\section*{Basic charge distributions of Slater orbitals and their potentials}

\subsection*{1. Premises and conventions}

Atomic units are used: lengths are in bohr ($a_0$), energies in hartree ($E_h$), charges in elementary charges, and $4\pi\varepsilon_0=1$. A distribution $\rho$ counts electrons as positive. Its potential is defined as
\begin{equation}\label{eq:V}
V(\mathbf r)=\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\end{equation}
The electrostatic potential of the electrons is then $-V$, and their electric field is $\mathbf E=+\nabla V$.

The spherical harmonics $Y_{lm}$ are complex and orthonormal on the unit sphere. They carry the Condon--Shortley phase, so $Y_{lm}^*=(-1)^mY_{l,-m}$. A normalised Slater-type orbital (STO) is
\begin{equation}\label{eq:sto}
\chi_{nlm}(\mathbf r)=c\,r^{n-1}e^{-\zeta r}\,Y_{lm}(\hat{\mathbf r}),\qquad
c=\frac{(2\zeta)^{n+1/2}}{\sqrt{(2n)!}},
\end{equation}
with real $\zeta>0$ and integer $n\ge l+1$. The value of $c$ follows from $\int_0^\infty r^ke^{-ar}dr=k!/a^{k+1}$ with $k=2n$ and $a=2\zeta$.

The incomplete gamma functions are
\begin{equation}\label{eq:gdef}
\gamma(k+1,x)=\int_0^x u^ke^{-u}\,du,\qquad
\Gamma(k+1,x)=\int_x^\infty u^ke^{-u}\,du .
\end{equation}
For integer $k\ge0$ their sum is $k!$, and $k$ integrations by parts give
\begin{equation}\label{eq:gfin}
\Gamma(k+1,x)=k!\,e^{-x}s_k(x),\qquad
\gamma(k+1,x)=k!\,\bigl[1-e^{-x}s_k(x)\bigr],\qquad
s_k(x)=\sum_{j=0}^k\frac{x^j}{j!}.
\end{equation}

Three theorems on spherical harmonics are used. The first is Gaunt's formula in terms of Wigner $3j$ symbols,
\begin{equation}\label{eq:gaunt}
\int Y_{l_1m_1}Y_{l_2m_2}Y_{l_3m_3}\,d\Omega
=\sqrt{\frac{(2l_1+1)(2l_2+1)(2l_3+1)}{4\pi}}
\begin{pmatrix}l_1&l_2&l_3\\0&0&0\end{pmatrix}
\begin{pmatrix}l_1&l_2&l_3\\m_1&m_2&m_3\end{pmatrix}.
\end{equation}
It vanishes unless the $m_i$ add to zero, the $l_i$ obey the triangle rule, and the sum of the $l_i$ is even. The second is the Laplace expansion,
\begin{equation}\label{eq:laplace}
\frac1{|\mathbf r-\mathbf r'|}=\sum_{l=0}^\infty\sum_{m=-l}^{l}\frac{4\pi}{2l+1}\,
\frac{r_<^l}{r_>^{l+1}}\,Y_{lm}(\hat{\mathbf r})\,Y_{lm}^*(\hat{\mathbf r}'),
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $r'$. For $r\ne r'$ it converges uniformly in the angles. The third is the addition theorem at equal arguments, $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$, which gives the bound $|Y_{lm}|\le y_l=\sqrt{(2l+1)/4\pi}$.

\subsection*{2. The product of two orbitals on one centre}

Let $\chi_1$ and $\chi_2$ have the same centre and the same axes. In $\chi_1^*\chi_2$ the powers of $r$ add and the exponents add:
\begin{equation}
\chi_1^*\chi_2=c_1c_2\,r^{N-1}e^{-ar}\,Y_{l_1m_1}^*Y_{l_2m_2},\qquad
N=n_1+n_2-1,\qquad a=\zeta_1+\zeta_2 .
\end{equation}
Expand the angular factor in the complete set $Y_{LM}$. The coefficient of $Y_{LM}$ is $G_L=\int Y_{LM}^*Y_{l_1m_1}^*Y_{l_2m_2}\,d\Omega$. Removing the two conjugations gives the sign $(-1)^{M+m_1}$ and the orders $-M$, $-m_1$, $m_2$. By \eqref{eq:gaunt} these must add to zero, so $M=m_2-m_1$ and the sign is $(-1)^{m_2}$:
\begin{equation}\label{eq:G}
G_L=(-1)^{m_2}\sqrt{\frac{(2L+1)(2l_1+1)(2l_2+1)}{4\pi}}
\begin{pmatrix}L&l_1&l_2\\0&0&0\end{pmatrix}
\begin{pmatrix}L&l_1&l_2\\-M&-m_1&m_2\end{pmatrix}.
\end{equation}
The coefficient is real. It vanishes unless
\begin{equation}\label{eq:sel}
|l_1-l_2|\le L\le l_1+l_2,\qquad l_1+l_2+L\ \text{even},\qquad L\ge|M| .
\end{equation}
Since $L$ runs in steps of two, at most $\min(l_1,l_2)+1$ terms remain.

Define Roothaan's basic charge distributions, here without a normalising factor, by
\begin{equation}\label{eq:basic}
\rho^{a}_{NLM}(\mathbf r)=r^{N-1}e^{-ar}\,Y_{LM}(\hat{\mathbf r}).
\end{equation}
The product is then the finite sum
\begin{equation}\label{eq:prod}
\boxed{\;\chi_1^*\chi_2=\sum_L d_L^{12}\,\rho^{a}_{NLM},\qquad d_L^{12}=c_1c_2\,G_L .\;}
\end{equation}
From $n_i\ge l_i+1$ and \eqref{eq:sel},
\begin{equation}\label{eq:NL}
N\ge l_1+l_2+1\ge L+1 .
\end{equation}
Each basic distribution in \eqref{eq:prod} is therefore itself an unnormalised STO of the type \eqref{eq:sto}.

The multipole moments of a distribution are taken as $\int r^lY_{lm}^*\,\rho\,d^3r$. By orthonormality, $\rho^a_{NLM}$ has a single non-zero moment, that with $l=L$ and $m=M$:
\begin{equation}\label{eq:q}
q_{NL}=\int_0^\infty r^{N+L+1}e^{-ar}\,dr=\frac{(N+L+1)!}{a^{N+L+2}} .
\end{equation}

\subsection*{3. The potential of a basic distribution}

Write $w(r)=r^{N-1}e^{-ar}$ and insert \eqref{eq:basic} and \eqref{eq:laplace} into \eqref{eq:V}. For $r'\ne r$ uniform convergence allows the angular integration term by term, and the sphere $r'=r$ has zero volume. Orthonormality selects $l=L$ and $m=M$:
\begin{equation}\label{eq:Vv}
V^a_{NLM}(\mathbf r)=\frac{4\pi}{2L+1}\,v(r)\,Y_{LM}(\hat{\mathbf r}),\qquad
v(r)=\int_0^\infty\frac{r_<^L}{r_>^{L+1}}\,w(r')\,r'^2\,dr' .
\end{equation}
Split the radial integral at $r'=r$. Inside, $r_<=r'$; outside, $r_>=r'$. Hence
\begin{equation}\label{eq:split}
v=\frac{I_<}{r^{L+1}}+r^LI_>,\qquad
I_<(r)=\int_0^r u^{L+2}w(u)\,du,\qquad
I_>(r)=\int_r^\infty u^{1-L}w(u)\,du .
\end{equation}
The integrands are $u^{N+L+1}e^{-au}$ and $u^{N-L}e^{-au}$. With $au$ as the variable, \eqref{eq:gdef} gives
\begin{equation}\label{eq:II}
I_<=\frac{\gamma(N+L+2,ar)}{a^{N+L+2}},\qquad
I_>=\frac{\Gamma(N-L+1,ar)}{a^{N-L+1}} .
\end{equation}
The potential is therefore
\begin{equation}\label{eq:pot}
\boxed{\;V^a_{NLM}=\frac{4\pi}{2L+1}\,Y_{LM}
\left[\frac{\gamma(N+L+2,ar)}{a^{N+L+2}\,r^{L+1}}
+\frac{r^L\,\Gamma(N-L+1,ar)}{a^{N-L+1}}\right].\;}
\end{equation}
By linearity the potential of $\chi_1^*\chi_2$ is $\sum_Ld_L^{12}V^a_{NLM}$. The attraction integral for a point nucleus of charge $Z$ at $\mathbf C$ is $-Z$ times this sum, evaluated at $\mathbf r=\mathbf C$.

\paragraph{Poisson's equation.} Differentiate \eqref{eq:split}. The derivatives of the two integrals contribute $+rw$ and $-rw$, which cancel:
\begin{equation}\label{eq:dv}
\frac{dv}{dr}=-(L+1)\frac{I_<}{r^{L+2}}+L\,r^{L-1}I_> .
\end{equation}
Multiply by $r^2$ and differentiate again. The powers of $r$ give $L(L+1)v$, and the integrals give $-(L+1)r^2w-Lr^2w$. Thus
\begin{equation}
\frac1{r^2}\frac{d}{dr}\Bigl(r^2\frac{dv}{dr}\Bigr)-\frac{L(L+1)}{r^2}\,v=-(2L+1)\,w ,
\end{equation}
which by \eqref{eq:Vv} is $\nabla^2V^a_{NLM}=-4\pi\rho^a_{NLM}$.

\paragraph{Behaviour at the centre.} As $r\to0$, $I_</r^{L+1}$ is of order $r^{N+1}$, and $I_>$ tends to $(N-L)!/a^{N-L+1}$. By \eqref{eq:NL}, $N+1\ge L+2$, so the second term of \eqref{eq:pot} leads. The potential is finite at the centre and starts as $r^LY_{LM}$.

\subsection*{4. Finite form and field}

By \eqref{eq:NL} the first arguments of both gamma functions are positive integers, so \eqref{eq:gfin} applies. Put $x=ar$ and take the factor $q_{NL}/r^{L+1}$ out of the bracket in \eqref{eq:pot}:
\begin{equation}\label{eq:damp}
V^a_{NLM}=\frac{4\pi}{2L+1}\,\frac{q_{NL}}{r^{L+1}}\,Y_{LM}\,f_{NL}(x),\qquad
f_{NL}(x)=1-e^{-x}D_{NL}(x),
\end{equation}
\begin{equation}\label{eq:D}
D_{NL}(x)=s_{N+L+1}(x)-\frac{(N-L)!}{(N+L+1)!}\,x^{2L+1}s_{N-L}(x).
\end{equation}
The factor in front of $f_{NL}$ is the potential of a point multipole of moment $q_{NL}$. The part proportional to $e^{-x}D_{NL}$ will be called the penetration term.

Write $D_{NL}=\sum_jp_jx^j$. The second term of \eqref{eq:D} starts at $x^{2L+1}$, so $p_j=1/j!$ for $j\le2L$. For $2L+1\le j\le N+L+1$,
\begin{equation}
p_j=\frac1{j!}\left[1-\frac{j!}{(j-2L-1)!}\,\frac{(N-L)!}{(N+L+1)!}\right].
\end{equation}
The ratio $j!/(j-2L-1)!$ is a product of $2L+1$ consecutive positive integers ending at $j$, and it grows with $j$. At $j=N+L+1$ it equals $(N+L+1)!/(N-L)!$, and the bracket vanishes. For smaller $j$ the bracket lies between zero and one. So $D_{NL}$ has degree $N+L$, its coefficients obey $0<p_j\le1/j!$, and $0<D_{NL}<e^x$ for $x>0$. It follows that
\begin{equation}
0<f_{NL}(x)<1\quad(x>0),\qquad \lim_{x\to\infty}f_{NL}(x)=1 .
\end{equation}
Penetration thus lowers the magnitude of the point-multipole potential and preserves its sign.

The radial field follows from \eqref{eq:dv} and \eqref{eq:II}. Taking out the factor $-(L+1)q_{NL}/r^{L+2}$ gives
\begin{equation}\label{eq:field}
E_r=\frac{\partial V^a_{NLM}}{\partial r}
=-\frac{4\pi(L+1)}{2L+1}\,\frac{q_{NL}}{r^{L+2}}\,Y_{LM}\,g_{NL}(x),
\end{equation}
\begin{equation}\label{eq:g}
g_{NL}(x)=\frac1{(N+L+1)!}\left[\gamma(N+L+2,x)-\frac{L}{L+1}\,x^{2L+1}\,\Gamma(N-L+1,x)\right].
\end{equation}
For $L=0$ the second term is absent and $g_{N0}=I_</q_{N0}$ is the fraction of the charge inside radius $r$, in agreement with Gauss's law. For $L>0$ the charge outside radius $r$ contributes as well, with the opposite sign.

\subsection*{5. Two-centre Coulomb integrals as overlap integrals}

Put centre $A$ at the origin and centre $B$ at $R\hat{\mathbf z}$, with $R>0$. The axes on the two centres are parallel, so both $z$ axes point from $A$ towards $B$. Write $\mathbf r_A=\mathbf r$ and $\mathbf r_B=\mathbf r-R\hat{\mathbf z}$. With $\chi_1,\chi_2$ on $A$ and $\chi_3,\chi_4$ on $B$, the Coulomb integral is
\begin{equation}
(12|34)=\iint\frac{\chi_1^*(\mathbf r)\chi_2(\mathbf r)\,\chi_3^*(\mathbf r')\chi_4(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
Use $\chi_1^*\chi_2=(\chi_2^*\chi_1)^*$ and expand both products by \eqref{eq:prod}. Primed parameters belong to $B$; here $M=m_1-m_2$ and $M'=m_4-m_3$. The integration over $\mathbf r'$ gives the potential \eqref{eq:pot}:
\begin{equation}\label{eq:J}
(12|34)=\sum_{L,L'}d_L^{21}\,d_{L'}^{34}\,J_{LL'},\qquad
J_{LL'}=\int\rho^{a}_{NLM}(\mathbf r_A)^*\;V^{a'}_{N'L'M'}(\mathbf r_B)\,d^3r .
\end{equation}
The two centres share the azimuth $\phi$, and the integrand depends on it through $e^{i(M'-M)\phi}$. So $J_{LL'}$ vanishes unless $M'=M$, which is taken from here on.

\paragraph{The potential as a superposition of STOs.} In $I_<$ substitute $u=rt$:
\begin{equation}
\frac{I_<}{r^{L+1}}=r^{N+1}\int_0^1t^{N+L+1}e^{-atr}\,dt .
\end{equation}
In $I_>$ insert the finite sum \eqref{eq:gfin}:
\begin{equation}
r^LI_>=\sum_{j=0}^{N-L}\frac{(N-L)!}{j!\,a^{N-L+1-j}}\;r^{L+j}e^{-ar}.
\end{equation}
Multiplied by $Y_{LM}$, both right-hand sides consist of functions \eqref{eq:basic}:
\begin{equation}\label{eq:super}
V^a_{NLM}=\frac{4\pi}{2L+1}\left[\int_0^1t^{N+L+1}\rho^{at}_{N+2,L,M}\,dt
+\sum_{j=0}^{N-L}\frac{(N-L)!}{j!\,a^{N-L+1-j}}\,\rho^{a}_{L+j+1,L,M}\right].
\end{equation}
Every function on the right has a first index of at least $L+1$ and is finite at its centre.

Define the two-centre overlap integral
\begin{equation}\label{eq:S}
S(\nu,\kappa)=\int\rho^a_{NLM}(\mathbf r_A)^*\,\rho^{\kappa}_{\nu L'M}(\mathbf r_B)\,d^3r,\qquad
\nu\ge L'+1,\quad\kappa\ge0 .
\end{equation}
Insert \eqref{eq:super}, with primed parameters, into \eqref{eq:J}. For $0\le t\le1$ the integrand of the first part is bounded by a constant times $r_A^{N-1}r_B^{N'+1}e^{-ar_A}$, which is integrable. Fubini's theorem then allows the integrations over $t$ and $\mathbf r$ to be exchanged:
\begin{equation}\label{eq:JS}
\boxed{\;J_{LL'}=\frac{4\pi}{2L'+1}\left[\int_0^1t^{N'+L'+1}S(N'+2,a't)\,dt
+\sum_{j=0}^{N'-L'}\frac{(N'-L')!}{j!\,a'^{\,N'-L'+1-j}}\,S(L'+j+1,a')\right].\;}
\end{equation}
The six-dimensional integral has become a finite sum of overlap integrals and one integral of an overlap over its exponent.

\paragraph{The overlaps.} Take prolate spheroidal coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$. With $b$ the distance from the axis,
\begin{equation}
\begin{gathered}
r_{A,B}=\tfrac12R(\xi\pm\eta),\qquad z_{A,B}=\tfrac12R(\xi\eta\pm1),\qquad
b^2=\tfrac14R^2(\xi^2-1)(1-\eta^2),\\
d^3r=\tfrac18R^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi .
\end{gathered}
\end{equation}
The solid harmonic $r^LY_{LM}$ is $b^{|M|}e^{iM\phi}$ times a polynomial in $z$ and $r^2$. In \eqref{eq:S} the azimuthal phases cancel, and the two factors $b^{|M|}$ form an integer power of $b^2$. The remaining powers $r_A^{N-1-L}$ and $r_B^{\nu-1-L'}$ have non-negative integer exponents. The integrand is therefore a polynomial in $\xi$ and $\eta$ times $e^{-\alpha\xi-\beta\eta}$, with $\alpha=R(a+\kappa)/2$ and $\beta=R(a-\kappa)/2$. Integrating monomial by monomial gives a finite sum with constant coefficients $K_{ij}$:
\begin{equation}\label{eq:AB}
S=R^{N+\nu+1}\sum_{i,j}K_{ij}\,A_i(\alpha)\,B_j(\beta),
\end{equation}
\begin{equation}
A_i=\int_1^\infty\xi^ie^{-\alpha\xi}\,d\xi=\frac{\Gamma(i+1,\alpha)}{\alpha^{i+1}},\qquad
B_j=\int_{-1}^1\eta^je^{-\beta\eta}\,d\eta=\Bigl(-\frac{d}{d\beta}\Bigr)^j\frac{2\sinh\beta}{\beta}.
\end{equation}
For two distributions with $N=N'=1$ and $L=L'=0$, these formulas read
\begin{equation}
\begin{gathered}
S(\nu,\kappa)=\frac12\Bigl(\frac R2\Bigr)^{\nu+2}\int_1^\infty\!\!\int_{-1}^1(\xi+\eta)(\xi-\eta)^\nu e^{-\alpha\xi-\beta\eta}\,d\eta\,d\xi,\\
J_{00}=4\pi\left[\int_0^1t^2S(3,a't)\,dt+\frac{S(1,a')}{a'^2}+\frac{S(2,a')}{a'}\right].
\end{gathered}
\end{equation}

By \eqref{eq:gfin}, $A_i$ is $e^{-\alpha}$ times a polynomial in $1/\alpha$, and $|B_j|\le2e^{|\beta|}$. Since $\alpha-|\beta|=R\min(a,\kappa)$, each overlap with $\kappa>0$ decays exponentially in $R$. An inverse power of $R$ in $J_{LL'}$ must therefore come from the integral over $t$, in which the exponent $a't$ reaches zero.

\subsection*{6. The long-range tail}

Cut each distribution at the radius $R/2$ about its own centre into an inner and an outer part. The two inner parts occupy balls that touch at one point. Their interaction $J_{\rm in}$ is found first, and the rest is then bounded.

\paragraph{Inner parts.} Abbreviate $q=q_{NL}$ and $q'=q_{N'L'}$. The moments of the inner parts are $q_{\rm in}=I_<(R/2)$ and its primed counterpart. For $r_B\ge R/2$ no inner charge of $B$ lies farther out than the field point. By \eqref{eq:split} its potential there is
\begin{equation}\label{eq:Vin}
V_{\rm in}=\frac{4\pi}{2L'+1}\,q'_{\rm in}\,\frac{Y_{L'M}(\hat{\mathbf r}_B)}{r_B^{L'+1}} .
\end{equation}
The last fraction is harmonic in the ball $r_A<R$ and depends on the azimuth through $e^{iM\phi}$. A function harmonic in a ball has a series in regular solid harmonics, which converges uniformly with all its derivatives in each smaller concentric ball. With $m=|M|$,
\begin{equation}\label{eq:trans}
\frac{Y_{L'M}(\hat{\mathbf r}_B)}{r_B^{L'+1}}=\sum_{l\ge m}C_l\,r_A^l\,Y_{lM}(\hat{\mathbf r}_A),\qquad r_A<R .
\end{equation}

The $C_l$ are fixed by the behaviour near the axis. The $m$th derivative of the Legendre polynomial $P_l$ at argument one is $(l+m)!/[2^mm!\,(l-m)!]$. Hence, as $\theta\to0$,
\begin{equation}
Y_{lM}\sim\sigma_M\,h_l\,\sin^m\!\theta\;e^{iM\phi},\qquad
h_l=\sqrt{\frac{(2l+1)(l+m)!}{(l-m)!}},
\end{equation}
where $\sigma_M$ does not depend on $l$. As $\theta\to\pi$, parity adds the factor $(-1)^{l-m}$. Let $b\to0$ at a height $0<z<R$. Then $\theta_A\to0$ with $\sin\theta_A\sim b/z$, and $\theta_B\to\pi$ with $\sin\theta_B\sim b/(R-z)$. Equating the coefficients of $\sigma_Mb^me^{iM\phi}$ in \eqref{eq:trans} gives
\begin{equation}
\frac{(-1)^{L'-m}\,h_{L'}}{(R-z)^{L'+m+1}}=\sum_{l\ge m}C_l\,h_l\,z^{l-m}.
\end{equation}
In the binomial series of $(R-z)^{-L'-m-1}$ the coefficient of $z^{l-m}$ is $(l+L')!/[(l-m)!\,(L'+m)!\,R^{l+L'+1}]$. Comparing powers of $z$,
\begin{equation}\label{eq:C}
C_l=(-1)^{L'+M}\sqrt{\frac{2L'+1}{2l+1}}\;
\frac{(l+L')!}{\sqrt{(l+M)!\,(l-M)!\,(L'+M)!\,(L'-M)!}}\;\frac1{R^{l+L'+1}} .
\end{equation}

Now integrate \eqref{eq:Vin} against the conjugate of the inner part on $A$. The series \eqref{eq:trans} converges uniformly on $r_A\le R/2$. Orthonormality selects $l=L$, and the radial integral is $q_{\rm in}$. Thus $J_{\rm in}=4\pi q_{\rm in}q'_{\rm in}C_L/(2L'+1)$, or
\begin{equation}\label{eq:Jin}
J_{\rm in}=\frac{q_{\rm in}}{q}\,\frac{q'_{\rm in}}{q'}\,\frac{T_{LL'}}{R^{L+L'+1}},
\end{equation}
\begin{equation}\label{eq:T}
T_{LL'}=\frac{(-1)^{L'+M}\,4\pi\,q\,q'}{\sqrt{(2L+1)(2L'+1)}}\;
\frac{(L+L')!}{\sqrt{(L+M)!\,(L-M)!\,(L'+M)!\,(L'-M)!}} .
\end{equation}

\paragraph{Outer parts.} The modulus of a basic distribution is at most the spherical function $y_Lw(r)$. By \eqref{eq:laplace} the potential of that function is $4\pi y_L\int_0^\infty u^2w(u)\,du/\max(r,u)$, which does not exceed its value at $r=0$. So the potential of the distribution, or of either part of it, is bounded everywhere by $U$, and the integral of the modulus of the outer part is bounded by $W$, where
\begin{equation}
U=4\pi y_L\,\frac{N!}{a^{N+1}},\qquad
W=4\pi y_L\,\frac{\Gamma(N+2,aR/2)}{a^{N+2}} .
\end{equation}
The difference $J_{LL'}-J_{\rm in}$ has two pieces: the outer part on $A$ with the whole distribution on $B$, and the inner part on $A$ with the outer part on $B$. Therefore
\begin{equation}
|J_{LL'}-J_{\rm in}|\le WU'+UW' .
\end{equation}
By \eqref{eq:gfin}, both $W$ and $1-q_{\rm in}/q$ are $e^{-aR/2}$ times a polynomial in $R$, and likewise for $B$ with $a'$. With \eqref{eq:Jin} this gives, for some fixed integer $k$ and $R\to\infty$,
\begin{equation}\label{eq:tail}
\boxed{\;J_{LL'}=\frac{T_{LL'}}{R^{L+L'+1}}+O\bigl(R^k\,e^{-\min(a,a')R/2}\bigr).\;}
\end{equation}
For $M'=M$ the coefficient \eqref{eq:T} is non-zero. The slowest decay in \eqref{eq:J} then belongs to the lowest $L$ and $L'$ with non-zero Gaunt coefficients. For $\chi_1=\chi_2$, \eqref{eq:sto} and \eqref{eq:q} give $d_0^{11}q_{N0}=1/\sqrt{4\pi}$, so $(11|33)$ has the leading term $1/R$ of two unit charges.

Equations \eqref{eq:prod}, \eqref{eq:pot}, \eqref{eq:JS} and \eqref{eq:tail} hold under the premises used: the Coulomb kernel \eqref{eq:V}, integer $n\ge l+1$, real $\zeta>0$, and a common centre and common axes for the two orbitals of each product. The last two also use $R>0$ and parallel axes on the two centres, with $z$ along $AB$.

\subsection*{7. Illustration: field of the F 2p density at the proton in HF}

Take a model of HF with the fluorine nucleus at the origin and the proton on the $z$ axis, at an assumed distance $R=1.75\,a_0$. The three 2p orbitals are single STOs with one assumed exponent $\zeta=2.6\,a_0^{-1}$. The assumed occupations are $n_\sigma=1$ for $m=0$ and $n_\pi=4$, shared equally between $m=\pm1$. The density is
\begin{equation}
\rho=n_\sigma|\chi_{210}|^2+\tfrac12n_\pi\bigl(|\chi_{211}|^2+|\chi_{21,-1}|^2\bigr).
\end{equation}
All numbers below are those of this model.

Each product has $N=3$, $a=2\zeta$, $M=0$ and $c^2=a^5/4!$. By \eqref{eq:sel}, $L$ is $0$ or $2$. Equation \eqref{eq:G} gives $G_0=1/\sqrt{4\pi}$ for each $m$, $G_2=2/\sqrt{20\pi}$ for $m=0$, and $G_2=-1/\sqrt{20\pi}$ for $m=\pm1$. Put $n_e=n_\sigma+n_\pi=5$ and $\delta=2n_\sigma-n_\pi=-2$. With $Y_{20}=\sqrt{5/4\pi}\,P_2(\cos\theta)$,
\begin{equation}
\rho=\frac{a^5}{4!}\left[\frac{n_e}{\sqrt{4\pi}}\,\rho^a_{300}+\frac{\delta}{\sqrt{20\pi}}\,\rho^a_{320}\right]
=\frac{a^5}{4!}\,\frac{r^2e^{-ar}}{4\pi}\,\bigl[n_e+\delta\,P_2(\cos\theta)\bigr].
\end{equation}
The moments \eqref{eq:q} are $q_{30}=4!/a^5$ and $q_{32}=6!/a^7$. At the proton $P_2=1$ and $x=aR$. By axial symmetry the field there has no transverse component. Equations \eqref{eq:damp} and \eqref{eq:field} give
\begin{equation}\label{eq:HF}
V=\frac{n_e}{R}\,f_{30}+\frac{6\delta}{a^2R^3}\,f_{32},\qquad
E_z=-\frac{n_e}{R^2}\,g_{30}-\frac{18\,\delta}{a^2R^4}\,g_{32}.
\end{equation}
From \eqref{eq:D} and \eqref{eq:g} the four factors are
\begin{equation}
\begin{aligned}
f_{30}&=1-e^{-x}\Bigl(1+\frac{3x}{4}+\frac{x^2}{4}+\frac{x^3}{4!}\Bigr),&
g_{30}&=1-e^{-x}s_4(x),\\
f_{32}&=1-e^{-x}\Bigl(s_4(x)+\frac{5x^5}{6!}\Bigr),&
g_{32}&=1-e^{-x}\Bigl(s_6(x)+\frac23\,\frac{x^5(1+x)}{6!}\Bigr).
\end{aligned}
\end{equation}
At $x=9.10$ the terms of \eqref{eq:HF}, in atomic units, are as follows.

\begin{center}
\begin{tabular}{llrrr}
\hline
Quantity & Term & Point multipole & Factor & With penetration\\
\hline
$V$ & $L=0$ & $2.8571$ & $0.9933$ & $2.8380$\\
$V$ & $L=2$ & $-0.0828$ & $0.8999$ & $-0.0745$\\
$V$ & sum & $2.7743$ & & $2.7635$\\
\hline
$E_z$ & $L=0$ & $-1.6327$ & $0.9483$ & $-1.5483$\\
$E_z$ & $L=2$ & $0.1420$ & $0.7370$ & $0.1046$\\
$E_z$ & sum & $-1.4907$ & & $-1.4437$\\
\hline
\end{tabular}
\end{center}

The attraction energy between the proton and the 2p density is $-V=-2.764\,E_h$. The sphere through the proton leaves $n_e(1-g_{30})=0.258$ electrons outside. Penetration lowers the monopole field by 5.2\,\% and the quadrupole field by 26\,\%. The quadrupole field opposes the monopole field because $\delta<0$: the $m=0$ orbital holds fewer electrons than each orbital with $m=\pm1$. The total field of the model 2p density at the proton is
\begin{equation}
E_z=-1.444\ \text{a.u.}=-742\ \text{V/nm},
\end{equation}
directed towards the fluorine nucleus.

The full terms of $V$ and $E_z$ are compared with their point-multipole values in the figure, which shows the ratios $f_{30}$, $f_{32}$, $g_{30}$ and $g_{32}$ against $R$ at fixed $\zeta=2.6\,a_0^{-1}$. All four tend to one, the field later than the potential and the quadrupole later than the monopole, so at the proton, $R=1.75\,a_0$, penetration changes the quadrupole field by the largest fraction. Close to the nucleus $g_{32}$ is slightly negative, because there the contribution of the charge outside radius $R$ outweighs that of the charge inside.

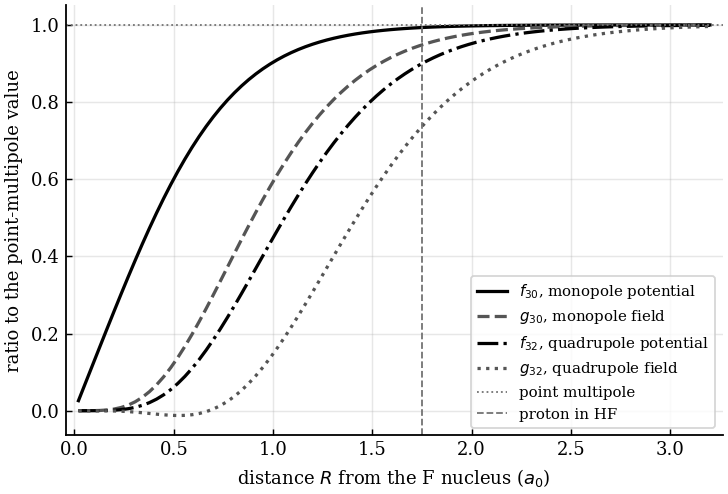

